# Diffusion length and flux from the lengths of isolated GaN wires

Dear colleague,

The lengths of isolated GaN wires with different radii determine two numbers: the diffusion length of Ga adatoms on the AlN buffer that covers the Si wafer, and the volume flux of the beam. Below I set this up as an exercise, derive the growth law, solve for both numbers and carry the reading errors through.

## The exercise

Five vertical GaN wires stand far apart on AlN-buffered Si. Each has a constant radius $R_i$ and lengthens by $\Delta L_i$ during a time $t=$ 3600 s of steady growth. The readings are made up for this exercise and rounded as data are.

| Wire | $R_i$ (nm) | $\Delta L_i$ (nm) |
|---|---|---|
| 1 | 17 | 751 |
| 2 | 34 | 287 |
| 3 | 68 | 140 |
| 4 | 102 | 101 |
| 5 | 136 | 79 |

The relative reading errors are independent, with mean zero and standard deviations $\sigma_L=$ 0.03 for each length and $\sigma_R=$ 0.02 for each radius. Find the diffusion length $s$, the volume flux $F$ defined below, and their standard errors. Then predict the lengthening of a wire of radius 50 nm in the same run.

## Premises and growth law

Let $J$ be the number of Ga atoms that arrive per unit horizontal area and time, and $\Omega$ the volume of GaN per Ga atom. The product $F=\Omega J$ is a velocity. The model rests on these premises:

- The wire is a circular cylinder on an unbounded flat substrate, and the beam is parallel to its axis, so the side walls receive no direct flux.
- Substrate adatoms diffuse with coefficient $D$ and desorb after a mean time $\tau$. They form no nuclei on the substrate.
- The wire foot is a perfect sink. Every atom captured there climbs to the top and is incorporated, as is every atom that lands on the top. Active nitrogen is supplied in sufficient excess for this.

In the steady state the adatom density $n(r)$ obeys

$$D\left(\frac{d^2n}{dr^2}+\frac1r\frac{dn}{dr}\right)-\frac n\tau+J=0,\qquad n(R)=0,\qquad n(\infty)=J\tau .$$

With $s=\sqrt{D\tau}$ and the modified Bessel functions $K_0$ and $K_1$, the solution is

$$n(r)=J\tau\left[1-\frac{K_0(r/s)}{K_0(R/s)}\right].$$

Since $K_0'=-K_1$ and $D\tau=s^2$, the inward current per unit length of the perimeter is

$$D\,n'(R)=J s\,\frac{K_1(R/s)}{K_0(R/s)} .$$

Multiplying by the perimeter $2\pi R$ and by $\Omega$, and dividing by the top area $\pi R^2$, gives the elongation rate due to substrate adatoms:

$$V_{\rm sub}=\frac{2\Omega J s}{R}\,\frac{K_1(R/s)}{K_0(R/s)} .$$

A count of atoms gives the same rate. Per unit area, $J-n/\tau$ atoms arrive without desorbing again, and all of them end in the wire. Integrating this difference over the substrate and using $\int_x^\infty uK_0(u)\,du=xK_1(x)$ returns $V_{\rm sub}$.

Two limits follow:

- For $R\ll s$, $K_1(x)\to1/x$ and $K_0(x)\to\ln(2/x)-\gamma$, where $\gamma$ is Euler's constant. To leading logarithm, $V_{\rm sub}\to 2\Omega J s^2/[R^2\ln(s/R)]$.
- For $R\gg s$, $K_1/K_0\to1$ and $V_{\rm sub}\to2\Omega J s/R$.

The top facet adds $\Omega J$. With $x=R/s$ and $q(x)=K_1(x)/K_0(x)$, the measured lengthening is therefore

$$\Delta L=Ft\,h(x),\qquad h(x)=1+\frac{2q(x)}{x}.$$

The data thus determine $F$ and $s$. They do not separate $\Omega$ from $J$, or $D$ from $\tau$.

## How strongly each wire responds to $s$

The fit needs the logarithmic slope $p=\partial\ln h/\partial\ln s=-x\,h'(x)/h(x)$. From $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$,

$$q'=q^2-\frac qx-1,\qquad x h'=2q'-\frac{2q}{x}=2q^2-2h,$$

and hence

$$p(x)=2\left[1-\frac{q(x)^2}{h(x)}\right].$$

In the thin limit $q^2/h\to1/[2\ln(s/R)]\to0$, so $p\to2$. In the wide limit $q$ and $h$ both tend to 1, so $p\to0$.

## The fit

Take any fixed length $\ell$ and define

$$d_i(s)=\ln\frac{\Delta L_i}{\ell}-\ln h(R_i/s).$$

Without errors, all $d_i$ would equal $\varphi=\ln(Ft/\ell)$ at the true $s$. I minimise the unweighted sum $\sum_i(d_i-\varphi)^2$. For a given $s$ its minimum over $\varphi$ is at the mean $\bar d$. Since $\partial d_i/\partial\ln s=-p_i$, the remaining condition is

$$\sum_{i=1}^{5}(p_i-\bar p)\,d_i(s)=0,\qquad F=\frac{\ell}{t}\,e^{\bar d}.$$

Solving this condition numerically between $R_3/2$ and $2R_3$ gives

$$s=68.3\ \text{nm},\qquad F=0.0100\ \text{nm/s}.$$

Over the time $t$ this flux corresponds to a layer thickness $Ft=$ 35.9 nm. The fitted lengths, slopes and residuals $d_i-\bar d$ are:

| Wire | Fitted $\Delta L_i$ (nm) | $p_i$ | Residual |
|---|---|---|---|
| 1 | 739.8 | 1.423 | 0.015 |
| 2 | 295.2 | 1.215 | -0.028 |
| 3 | 139.3 | 0.943 | 0.005 |
| 4 | 98.5 | 0.769 | 0.025 |
| 5 | 80.3 | 0.648 | -0.017 |

The full Bessel ratio matters for these radii. At the fitted $s$, the leading-logarithm formula gives 1.19 times the full $V_{\rm sub}$ for wire 1, and the wide-wire formula gives 0.81 times the full $V_{\rm sub}$ for wire 5.

The full growth law $h(x)$ is compared with its wide-wire form $1+2/x$ in the plot, where the readings are scaled with the fitted $s=$ 68.3 nm and $Ft=$ 35.9 nm. The readings follow the full law, while the wide-wire form lies below it over the whole range and falls further short as the wires get thinner.

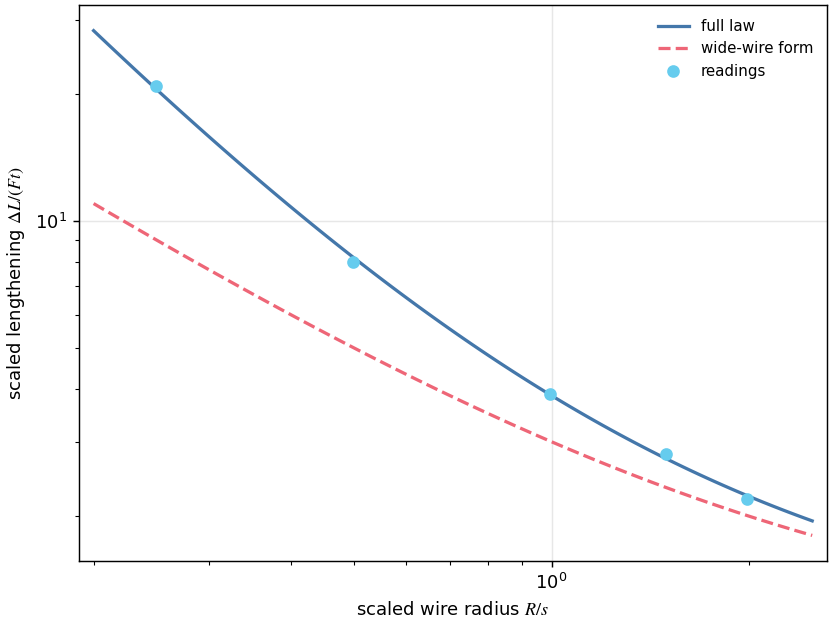

## How the reading errors carry through

Let $\varepsilon_i$ be the error in $\ln\Delta L_i$ and $\rho_i$ the error in $\ln R_i$. Because $h$ depends on $R/s$ alone, its logarithmic slope with respect to $R$ is $-p$. A radius read too large by $\rho_i$ makes the calculated $\ln h$ too small by $p_i\rho_i$, so the fit sees the combined error

$$\eta_i=\varepsilon_i+p_i\rho_i,\qquad v_i=\operatorname{Var}\eta_i=\sigma_L^2+p_i^2\sigma_R^2 .$$

To first order, the shifts of the two estimates are the least-squares solution of $\delta\varphi+p_i\,\delta\ln s=\eta_i$. With $S=\sum_i(p_i-\bar p)^2$,

$$\delta\ln s=\sum_i a_i\eta_i,\quad a_i=\frac{p_i-\bar p}{S};\qquad
\delta\ln F=\sum_i b_i\eta_i,\quad b_i=\frac15-\bar p\,a_i .$$

Here $t$ is taken as free of error, so $\delta\varphi=\delta\ln F$. Independence of the errors then gives

$$\operatorname{Var}(\ln s)=\sum_i a_i^2v_i,\quad
\operatorname{Var}(\ln F)=\sum_i b_i^2v_i,\quad
\operatorname{Cov}(\ln s,\ln F)=\sum_i a_ib_iv_i .$$

I evaluate the slopes at the fitted $s$. The relative standard errors are 5.9 percent for $s$ and 5.8 percent for $F$:

$$s=68.3\pm4.0\ \text{nm},\qquad
F=0.0100\pm0.0006\ \text{nm/s}.$$

The correlation coefficient of $\ln s$ and $\ln F$ is -0.96. Its negative sign means that a larger diffusion length is compensated by a smaller flux. The product $D\tau=s^2$ has twice the relative error of $s$, namely 12 percent.

Each residual in the table is smaller in magnitude than its $\sqrt{v_i}$, so the scatter gives no reason to reject the model at the stated reading errors.

## Errors shared by all wires

Scale errors common to all readings follow from the form $\Delta L=Ft\,h(R/s)$ without any expansion:

- If all lengths are too large by one factor, $F$ is too large by that factor and $s$ is unchanged.
- If all radii are too large by one factor, $s$ is too large by that factor and $F$ is unchanged.
- A magnification error that multiplies both lengths and radii by one factor multiplies both $s$ and $F$ by it.

The independent errors averaged above do not include such a scale error.

## Which radii to choose

Since $v_i\ge\sigma_L^2$, the variance of $\ln s$ obeys

$$\operatorname{Var}(\ln s)\ge\frac{\sigma_L^2}{S}.$$

If all wires are made much thinner than $s$, every $p_i$ tends to 2. If all are made much wider, every $p_i$ tends to 0. In both cases $S\to0$ and the error of $s$ grows without bound. What separates $s$ from $F$ is therefore a spread of slopes, which your set provides, from 1.42 for the thinnest wire to 0.65 for the widest.

## Prediction for another wire

For a wire of radius $R_*=$ 50 nm, the fitted law predicts

$$\Delta L_*=Ft\,h(R_*/s)=189.9\ \text{nm}.$$

With $p_*=p(R_*/s)$ and $R_*$ taken as exact, the error of the prediction follows from

$$\operatorname{Var}(\ln\Delta L_*)=\operatorname{Var}(\ln F)+2p_*\operatorname{Cov}(\ln s,\ln F)+p_*^2\operatorname{Var}(\ln s).$$

This gives a standard error of 3.3 nm, or 1.8 percent. The relative error is smaller than that of either $s$ or $F$, because the negative covariance cancels part of the two variances. When you pass the fit on, the covariance has to go with the two standard errors: without it, the same formula would give 8.6 percent for this wire.